# Square-root roughening in uncorrelated random etching

## Problem

A flat solid surface is divided into $L$ columns of equal cross-section. Etching removes blocks of height $c$ from the tops of the columns, independently and at random.

(a) Find the probability that a column has lost $n$ blocks at time $t$.

(b) Find the mean and the variance of the etched depth of one column.

(c) Find the rms roughness of the surface, first for finite $L$ and then for $L\to\infty$.

(d) Show that the expected square of the roughness has the same form when the etch is stopped at a prescribed mean depth instead of a prescribed time.

(e) Find the growth exponent $\beta$, defined by $w\propto t^{\beta}$.

(f) Evaluate the roughness for a model germanium layer thinned by 20 nm in a bromine-based plasma.

## Premises and conventions

1. The depth $z_i$ of column $i$ is counted positive into the solid from the initial flat surface, so $z_i=c\,n_i$, where $n_i$ is the number of blocks lost. At $t=0$ all $n_i=0$.
2. In a short interval $\mathrm dt$ a column loses one block with probability $r\,\mathrm dt+o(\mathrm dt)$ and more than one with probability $o(\mathrm dt)$. The rate $r$ is constant and is the same for all columns, whatever their depth.
3. Removals in different columns are independent, and so are removals in one column during separate time intervals.
4. No material is redeposited or moved between columns, and no column runs out of blocks.

Angle brackets denote the average over repeated runs of the process. A bar denotes the average over the $L$ columns in one run. The roughness of one run is the rms deviation from that run's own mean depth:
$$w_L^2=\frac1L\sum_{i=1}^{L}(z_i-\bar z)^2,\qquad \bar z=\frac1L\sum_{i=1}^{L}z_i .$$

## Solution

### (a) Distribution of the number of lost blocks

Let $P_n(t)$ be the probability that a given column has lost $n$ blocks. To have lost $n$ blocks at $t+\mathrm dt$, the column either had lost $n$ at time $t$ and loses none, or had lost $n-1$ and loses one. All other routes have probability $o(\mathrm dt)$. Hence
$$P_n(t+\mathrm dt)=(1-r\,\mathrm dt)P_n(t)+r\,\mathrm dt\,P_{n-1}(t)+o(\mathrm dt).$$
Subtracting $P_n(t)$, dividing by $\mathrm dt$ and letting $\mathrm dt\to0$ gives
$$\frac{\mathrm dP_n}{\mathrm dt}=r\,(P_{n-1}-P_n),\qquad P_{-1}=0,$$
with $P_0(0)=1$ and $P_n(0)=0$ for $n\ge1$.

Put $P_n=e^{-rt}Q_n$. The term $-rP_n$ cancels, leaving
$$\frac{\mathrm dQ_n}{\mathrm dt}=r\,Q_{n-1}.$$
For $n=0$ the right side vanishes, so $Q_0=1$. Suppose that $Q_{n-1}=(rt)^{n-1}/(n-1)!$. Integration from $0$, where $Q_n=0$, then gives
$$Q_n=\int_0^t r\,\frac{(rt')^{n-1}}{(n-1)!}\,\mathrm dt'=\frac{(rt)^n}{n!}.$$
By induction this holds for every $n$. With $m=rt$ the result is the Poisson distribution
$$P_n=e^{-m}\frac{m^n}{n!}.$$

### (b) Mean and variance of one column

In the mean, the term $n=0$ vanishes and a factor $n$ cancels against $n!$:
$$\langle n\rangle=e^{-m}\sum_{n=1}^{\infty}\frac{m^n}{(n-1)!}=e^{-m}\,m\,e^{m}=m.$$
In the same way,
$$\langle n(n-1)\rangle=e^{-m}\sum_{n=2}^{\infty}\frac{m^n}{(n-2)!}=m^2.$$
The variance follows:
$$\langle n^2\rangle-\langle n\rangle^2=m^2+m-m^2=m.$$

Since $z=c\,n$, the mean scales with $c$ and the variance with $c^2$. Writing $d$ for the mean depth,
$$d=\langle z\rangle=c\,m=c\,r\,t,\qquad \langle(z-d)^2\rangle=c^2m=c\,(c\,m)=c\,d.$$

### (c) Roughness of the surface

Let $u_i=z_i-d$. The constant $d$ drops out of $z_i-\bar z=u_i-\bar u$, so expanding the square gives
$$w_L^2=\frac1L\sum_i u_i^2-\bar u^{\,2}.$$
Part (b) gives $\langle u_i^2\rangle=c\,d$. Independence gives $\langle u_iu_j\rangle=\langle u_i\rangle\langle u_j\rangle=0$ for $i\neq j$. In the average of $\bar u^{\,2}$ the $L$ diagonal terms survive:
$$\langle\bar u^{\,2}\rangle=\frac1{L^2}\sum_{i,j}\langle u_iu_j\rangle=\frac{L\,c\,d}{L^2}=\frac{c\,d}{L}.$$
Therefore
$$\langle w_L^2\rangle=c\,d\left(1-\frac1L\right).$$

For $L\to\infty$ the $u_i$ are independent, identically distributed variables with finite second moment. By the strong law of large numbers, $\frac1L\sum_i u_i^2\to c\,d$ and $\bar u\to0$ with probability one. The roughness of a single run therefore tends to
$$\boxed{\,w=\sqrt{c\,d}\,}$$

The lateral structure follows from the same independence. For any two different columns,
$$\langle(z_i-z_j)^2\rangle=\langle u_i^2\rangle+\langle u_j^2\rangle=2\,c\,d,$$
which does not depend on their separation.

### (d) Etch stopped at a prescribed mean depth

Let the etch stop when a total of $N$ blocks has been removed. The mean depth of the run is then fixed at $\bar z=cN/L$.

Each removal takes place in any one of the $L$ columns with probability $1/L$, because all columns have the same rate, and successive choices are independent. The count $n_i$ is thus a sum of $N$ independent indicators, each equal to 1 with probability $1/L$ and to 0 otherwise. One indicator has mean $1/L$ and variance $\frac1L\left(1-\frac1L\right)$, so
$$\langle n_i\rangle=\frac NL,\qquad \langle n_i^2\rangle-\langle n_i\rangle^2=\frac NL\left(1-\frac1L\right).$$
Here $\bar z=c\langle n_i\rangle$ in every run, so $\langle w_L^2\rangle$ is $c^2$ times this variance:
$$\langle w_L^2\rangle=c^2\,\frac NL\left(1-\frac1L\right)=c\,\bar z\left(1-\frac1L\right).$$
This is the expression of part (c) with the prescribed depth $\bar z$ in place of $d$. The counts of different columns are now linked by their fixed sum, yet the expected square of the roughness keeps its form.

### (e) Growth exponent

Inserting $d=c\,r\,t$ into the boxed result gives
$$w=\sqrt{c\cdot c\,r\,t}=c\,\sqrt{r\,t},\qquad \beta=\frac{\mathrm d\ln w}{\mathrm d\ln t}=\frac12 .$$
Since $d$ is proportional to $t$, the exponent with respect to depth is also $1/2$. The relative roughness is
$$\frac wd=\sqrt{\frac cd},$$
so the absolute roughness grows with depth while its ratio to the depth falls.

### (f) Numerical illustration

The model germanium layer is thinned by $d=$ 20 nm in a bromine-based plasma, whose action is represented by premises 1 to 4. The block height is an assumed parameter, $c=$ 0.2 nm. The results below belong to this model.

- Mean number of blocks lost per column: $m=d/c=$ 100.
- Roughness for $L\to\infty$: $w=\sqrt{c\,d}=$ 2 nm.
- Relative roughness: $w/d=$ 0.100.
- Roughness at one quarter of the final depth, 5 nm: 1 nm, which is half the final value, as $\beta=1/2$ requires.
- For an assumed patch of $L=$ 100 columns: $\sqrt{\langle w_L^2\rangle}=$ 1.99 nm.

The block height $c=$ 0.2 nm is compared with two other assumed values, 0.05 nm and 0.8 nm, in a plot of the roughness $w=\sqrt{c\,d}$ for $L\to\infty$ against the mean depth $d$. Each curve rises steeply at first and then ever more slowly. At any given depth, blocks four times as high make the surface twice as rough.

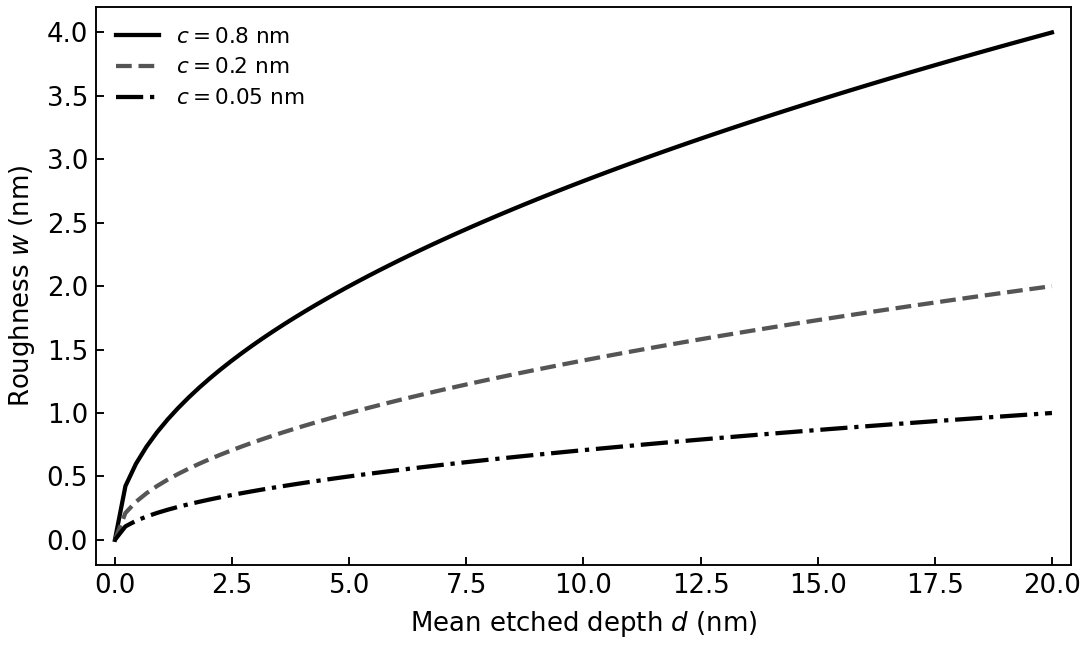

